\section*{Self-consistent equations for block-localised orbitals}

I consider a closed-shell determinant of $n$ doubly occupied real orbitals at fixed nuclei. The real basis functions are linearly independent, so their overlap matrix $S$ is positive definite. Each basis function is assigned to one fragment $X$, and each fragment has $n_X$ occupied orbitals. The orbital coefficients are the columns of a matrix $T$. For absolutely localised molecular orbitals (ALMOs), $T$ is block diagonal: $T_{XY}=0$ for $X\neq Y$, and each block $u_X=T_{XX}$ has full column rank. I write $T_X$ for the columns of $T$ that belong to $X$, zeros included, and a superscript $t$ for the transpose.

For orthonormal orbitals with coefficients $C$, the density matrix per spin is $R=CC^t$. The Hartree--Fock energy and Fock matrix are
\begin{equation}\label{eq:energy}
\begin{aligned}
E&=\operatorname{tr}[R(h+F)]+V_{nn},\\
F_{\mu\nu}&=h_{\mu\nu}+\sum_{\kappa\lambda}\bigl[2(\mu\nu|\kappa\lambda)-(\mu\kappa|\nu\lambda)\bigr]R_{\kappa\lambda}.
\end{aligned}
\end{equation}
Here $h$ is the one-electron matrix, $V_{nn}$ is the nuclear repulsion, and the two-electron integrals are in chemists' notation.

\subsection*{Problem 1. The density matrix}

Express $R$ through the nonorthogonal orbitals $T$, and show that each fragment's orbitals can be taken orthonormal among themselves.

\paragraph{Solution.}
Since $T$ has full column rank, the orbital overlap matrix $\sigma=T^tST$ is positive definite. The orbitals $C=T\sigma^{-1/2}$ satisfy $C^tSC=1$ and span the same space as $T$, so they give the same determinant up to normalisation. Hence
\begin{equation}\label{eq:density}
R=T\sigma^{-1}T^t=\tilde T\,T^t,\qquad \tilde T\equiv T\sigma^{-1}.
\end{equation}
Multiplying out, I obtain
\begin{equation}\label{eq:projector}
RSR=R,\qquad (1-RS)T=0,\qquad T^t(1-SR)=0.
\end{equation}
Under $T\to TU$ with invertible $U$, the overlap becomes $U^t\sigma U$ and $R$ is unchanged. A block-diagonal $U$ also preserves the ALMO form. Taking its blocks as $\sigma_{XX}^{-1/2}$, I can therefore arrange $\sigma_{XX}=1$ for every fragment without changing the energy.

\subsection*{Problem 2. The stationarity condition}

Find the condition for $E$ to be stationary among block-diagonal $T$.

\paragraph{Solution.}
The two-electron part of \eqref{eq:energy} is a symmetric quadratic form in $R$, so $\delta E=2\operatorname{tr}(F\,\delta R)$. To vary \eqref{eq:density} I need
\begin{equation}
\delta(\sigma^{-1})=-\sigma^{-1}\bigl(\delta T^tST+T^tS\,\delta T\bigr)\sigma^{-1}.
\end{equation}
Collecting the terms in $\delta T$ and in $\delta T^t$ gives
\begin{equation}
\delta R=(1-RS)\,\delta T\,\tilde T^t+\tilde T\,\delta T^t(1-SR).
\end{equation}
The two terms are transposes of each other and $F$ is symmetric, so they contribute equally to the trace:
\begin{equation}\label{eq:gradient}
\delta E=4\operatorname{tr}(\delta T^tG),\qquad G\equiv(1-SR)FT\sigma^{-1}.
\end{equation}
For ALMOs the diagonal blocks of $\delta T$ are arbitrary and the others are zero. Stationarity is thus equivalent to
\begin{equation}\label{eq:almo}
\boxed{\bigl[(1-SR)FT\sigma^{-1}\bigr]_{XX}=0\quad\text{for every fragment }X.}
\end{equation}

Without the block constraint the whole of $G$ must vanish. I can then multiply by $\sigma$ from the right and get $FT=ST\sigma^{-1}T^tFT$. For orthonormal orbitals that diagonalise $T^tFT$, these are the Roothaan equations $FC=SC\varepsilon$ of the full self-consistent field (SCF). In \eqref{eq:almo} I keep the factor $\sigma^{-1}$, because it mixes columns of different fragments before the block is taken.

\subsection*{Problem 3. One eigenvalue problem per fragment}

Turn \eqref{eq:almo} into an eigenvalue equation with the dimension of the fragment's basis.

\paragraph{Solution.}
I choose $\sigma_{XX}=1$, write $\tilde T_X$ for the columns of $\tilde T$ that belong to $X$, and define
\begin{equation}\label{eq:projected}
B_X=1-RS+\tilde T_XT_X^tS,\qquad M_X=\bigl(B_X^tFB_X\bigr)_{XX}.
\end{equation}
The matrix $M_X$ is symmetric. By \eqref{eq:projector} and $T_X^tST_X=1$, I have $B_XT_X=\tilde T_X$. It follows that
\begin{equation}
B_X^tFB_XT_X=(1-SR)F\tilde T_X+ST_X\Lambda_X,\qquad \Lambda_X\equiv\tilde T_X^tF\tilde T_X.
\end{equation}
Since $T_X$ vanishes outside the rows of $X$, those rows of this equation read
\begin{equation}\label{eq:identity}
M_Xu_X=G_{XX}+S_{XX}u_X\Lambda_X.
\end{equation}
An orthogonal rotation of the columns of $u_X$ rotates $\tilde T_X$ in the same way and leaves $B_X$ unchanged. I use it to bring the symmetric matrix $\Lambda_X$ to a diagonal form $\varepsilon_X$. Condition \eqref{eq:almo} then gives the ALMO SCF equations
\begin{equation}\label{eq:scf}
\boxed{M_Xu_X=S_{XX}u_X\varepsilon_X,\qquad u_X^tS_{XX}u_X=1.}
\end{equation}

For the converse, \eqref{eq:projector} implies $T^tG=0$, whose diagonal blocks are $u_X^tG_{XX}=0$. If \eqref{eq:scf} holds, multiplying \eqref{eq:identity} by $u_X^t$ gives $\Lambda_X=\varepsilon_X$, and then $G_{XX}=0$. The two formulations are equivalent.

The matrix $M_X$ depends on the orbitals of all fragments through both $F$ and $B_X$. I therefore iterate: I build each $M_X$ from the current $T$ and take its $n_X$ lowest eigenvectors as the new $u_X$. Any fixed point of this cycle satisfies \eqref{eq:almo}.

\subsection*{Problem 4. Fragment populations}

Show that the Mulliken population of each fragment is an integer.

\paragraph{Solution.}
Let $P_X$ be the diagonal matrix with ones for the basis functions of $X$ and zeros elsewhere, and let $p_X$ be the corresponding matrix for the occupied orbitals. The Mulliken electron population is defined as $q_X=2\operatorname{tr}(P_XRS)$. Block-diagonal form means $P_XT=Tp_X$, so the cyclic property of the trace gives
\begin{equation}\label{eq:mulliken}
q_X=2\operatorname{tr}\bigl(Tp_X\sigma^{-1}T^tS\bigr)=2\operatorname{tr}\bigl(p_X\sigma^{-1}\sigma\bigr)=2n_X.
\end{equation}
I have not used stationarity. The populations therefore equal $2n_X$ for every block-diagonal $T$, including each cycle of the iteration.

\subsection*{Problem 5. The order of the energies}

Let $E_X$ be the SCF energy of fragment $X$ alone, in its own basis and at its geometry in the complex. Let $E_{\rm frz}$ be the energy \eqref{eq:energy} of the complex with these frozen fragment orbitals as the blocks of $T$. Define $E_{\rm ALMO}$ and $E_{\rm SCF}$ as the global minima over block-diagonal and over all full-rank $T$. Order the three energies of the complex.

\paragraph{Solution.}
Both minima exist, because orthonormalising the blocks, or the whole of $T$, leaves a continuous function on a compact set. The frozen matrix is block diagonal, and the block-diagonal matrices are a subset of all full-rank matrices. Enlarging a set cannot raise a minimum, so
\begin{equation}\label{eq:order}
E_{\rm frz}\ge E_{\rm ALMO}\ge E_{\rm SCF}.
\end{equation}
With $E_\infty=\sum_XE_X$, I define the frozen, polarisation and charge-transfer terms of the interaction energy by
\begin{equation}\label{eq:eda}
E_{\rm SCF}-E_\infty=
\underbrace{E_{\rm frz}-E_\infty}_{\Delta E_{\rm frz}}
+\underbrace{E_{\rm ALMO}-E_{\rm frz}}_{\Delta E_{\rm pol}\le0}
+\underbrace{E_{\rm SCF}-E_{\rm ALMO}}_{\Delta E_{\rm ct}\le0}.
\end{equation}
By \eqref{eq:mulliken}, polarisation takes place at fixed fragment populations. If an off-diagonal block of $G$ survives at the ALMO minimum, the step $\delta T=-\eta G$ with small $\eta>0$ changes the energy by $-4\eta\operatorname{tr}(G^tG)$ to first order. In that case $\Delta E_{\rm ct}$ is strictly negative.

\subsection*{Problem 6. ALMOs of a model water dimer}

I model the hydrogen bond with one electron pair on each molecule. The proton donor $D$ carries an O--H bonding function $b$ and its antibonding partner $a$. The proton acceptor $A$ carries a lone-pair function $l$ and an empty function $v$. I set the two-electron integrals to zero and treat $h$ as an effective operator, so $F=h$. In the order $b,a,l,v$,
\begin{equation}
S=\begin{pmatrix}1&0&s_b&0\\0&1&s_a&0\\s_b&s_a&1&0\\0&0&0&1\end{pmatrix},\qquad
h=\begin{pmatrix}e_b&f_D&\beta_b&0\\f_D&e_a&\beta_a&0\\\beta_b&\beta_a&e_l&f_A\\0&0&f_A&e_v\end{pmatrix}.
\end{equation}
All parameters are assumed, and the results are those of the model:
\begin{itemize}
\item levels $e_b=-18$~eV, $e_a=6$~eV, $e_l=-14$~eV and $e_v=8$~eV;
\item overlaps $s_b=0.06$ and $s_a=0.1$;
\item intermolecular couplings $\beta_b=-2$~eV and $\beta_a=-2.5$~eV;
\item couplings to the partner's electric field, $f_D=0.5$~eV and $f_A=-0.5$~eV;
\item a constant $V=-0.3$~eV in place of $V_{nn}$, representing the electrostatic energy of the unperturbed molecules.
\end{itemize}
For separated molecules $V$ and all off-diagonal elements vanish, so $E_\infty=2(e_b+e_l)$. Find the ALMO minimum.

\paragraph{Solution.}
I write the occupied orbitals, before normalisation, as $b+xa$ and $l+yv$. Their overlap is $s=s_b+s_ax$, and their matrix elements of $h$ are
\begin{equation}
H_D=e_b+2f_Dx+e_ax^2,\qquad H_A=e_l+2f_Ay+e_vy^2,\qquad H_{DA}=\beta_b+\beta_ax.
\end{equation}
Inverting the $2\times2$ matrix $\sigma$ in $E=V+2\operatorname{tr}(Rh)$ gives
\begin{equation}\label{eq:model}
E(x,y)=V+2\,\frac{(1+y^2)H_D+(1+x^2)H_A-2sH_{DA}}{(1+x^2)(1+y^2)-s^2}.
\end{equation}
The frozen state is $x=y=0$, from which I start the iteration of \eqref{eq:scf}. Both blocks $S_{XX}$ are unit matrices. For a block $M_X$ with elements $m_{ij}$, an eigenvector proportional to $(1,z)^t$ obeys
\begin{equation}
m_{12}z^2+(m_{11}-m_{22})z-m_{12}=0.
\end{equation}
In each cycle I find $m_{11}<m_{22}$, so the root with $|z|<1$ belongs to the lower eigenvalue. It supplies the new $x$ for $D$ and the new $y$ for $A$. Updating both molecules together and normalising the orbitals each time, I obtain:
\begin{center}
\begin{tabular}{rrrr}
\hline
cycle & $x$ & $y$ & $E-E_\infty$ (meV)\\
\hline
0 & $0$ & $0$ & $-49.4982$\\
1 & $-0.027178$ & $0.022876$ & $-108.5782$\\
2 & $-0.027352$ & $0.022836$ & $-108.5797$\\
3 & $-0.027353$ & $0.022836$ & $-108.5797$\\
4 & $-0.027353$ & $0.022836$ & $-108.5797$\\
\hline
\end{tabular}
\end{center}
After four cycles every element of $G_{DD}$ and $G_{AA}$ is below $1\,\mu$eV in magnitude.

To identify the converged energy $E_*$ as the global minimum, I write $E(x,y)-E_*$ over the positive denominator of \eqref{eq:model}. The numerator is a quadratic in $y$ whose leading coefficient is positive for all $x$. Its discriminant is a quartic in $x$, which I find to have a double root at the converged $x$ and to be negative elsewhere. Thus $E(x,y)\ge E_*$. The pure orbitals $a$ and $v$ are included by continuity, and $E_{\rm ALMO}=E_*$.

\subsection*{Problem 7. Decomposition of the dimer's interaction energy}

Evaluate \eqref{eq:eda} and the Mulliken populations for this model.

\paragraph{Solution.}
Setting $x=y=0$ in \eqref{eq:model} gives
\begin{equation}
\Delta E_{\rm frz}=V+\frac{2s_b\,[\,s_b(e_b+e_l)-2\beta_b\,]}{1-s_b^2}.
\end{equation}
The second term is an overlap repulsion of $250.5$~meV.

At the ALMO minimum, with normalised orbitals, the element of $G$ in row $a$ and column $A$ is $-1.14$~eV. It is the gradient, divided by 4, for mixing the donor's antibonding function into the acceptor's lone pair. Since it is nonzero, Problem 5 shows that $\Delta E_{\rm ct}<0$. The element of $(1-SR)FT$ in row $a$ and column $D$ is $-0.0650$~eV, so the minimum would violate \eqref{eq:almo} if the factor $\sigma^{-1}$ were omitted.

Releasing the block constraint, I solve $hC=SC\varepsilon$. The two lowest eigenvalues are $\varepsilon_1=-18.2018$~eV and $\varepsilon_2=-13.7663$~eV, and $E_{\rm SCF}=V+2(\varepsilon_1+\varepsilon_2)$. The three states are:
\begin{center}
\begin{tabular}{lrrr}
\hline
state & $E-E_\infty$ (meV) & $q_D$ & $q_A$\\
\hline
frozen & $-49.5$ & $2$ & $2$\\
ALMO & $-108.6$ & $2$ & $2$\\
full SCF & $-236.1$ & $2.0176$ & $1.9824$\\
\hline
\end{tabular}
\end{center}
Both inequalities in \eqref{eq:order} are strict, and the decomposition is
\begin{equation}
\Delta E_{\rm frz}=-49.5\ \text{meV},\qquad
\Delta E_{\rm pol}=-59.1\ \text{meV},\qquad
\Delta E_{\rm ct}=-127.5\ \text{meV}.
\end{equation}
Each molecule of the model keeps a Mulliken population of two electrons throughout polarisation. In the charge-transfer step a population of $0.0176$ electrons moves from the proton acceptor to the proton donor.

How does the decomposition depend on the coupling $\beta_a$ between the lone pair and the antibonding function? I plot the three energies against $\beta_a$, with all other parameters as in Problem 6: the frozen energy is constant, and the gap $|\Delta E_{\rm pol}|$ between the frozen and ALMO curves changes only slowly. The gap $|\Delta E_{\rm ct}|$ between the ALMO and full SCF curves almost closes near $\beta_a=s_ae_l=-1.4$~eV and grows roughly quadratically on either side, reaching $127.5$~meV at the assumed $\beta_a=-2.5$~eV.

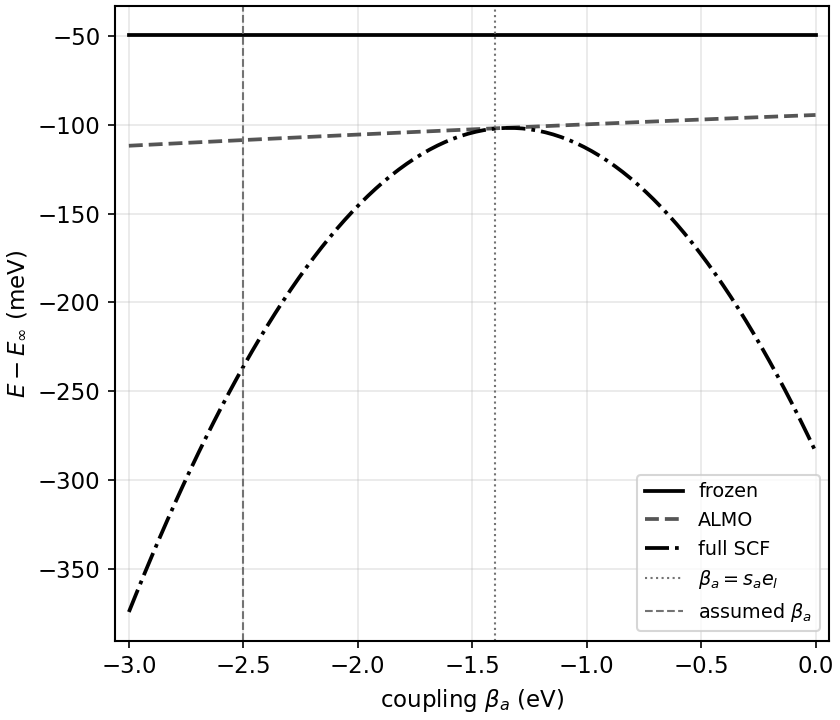

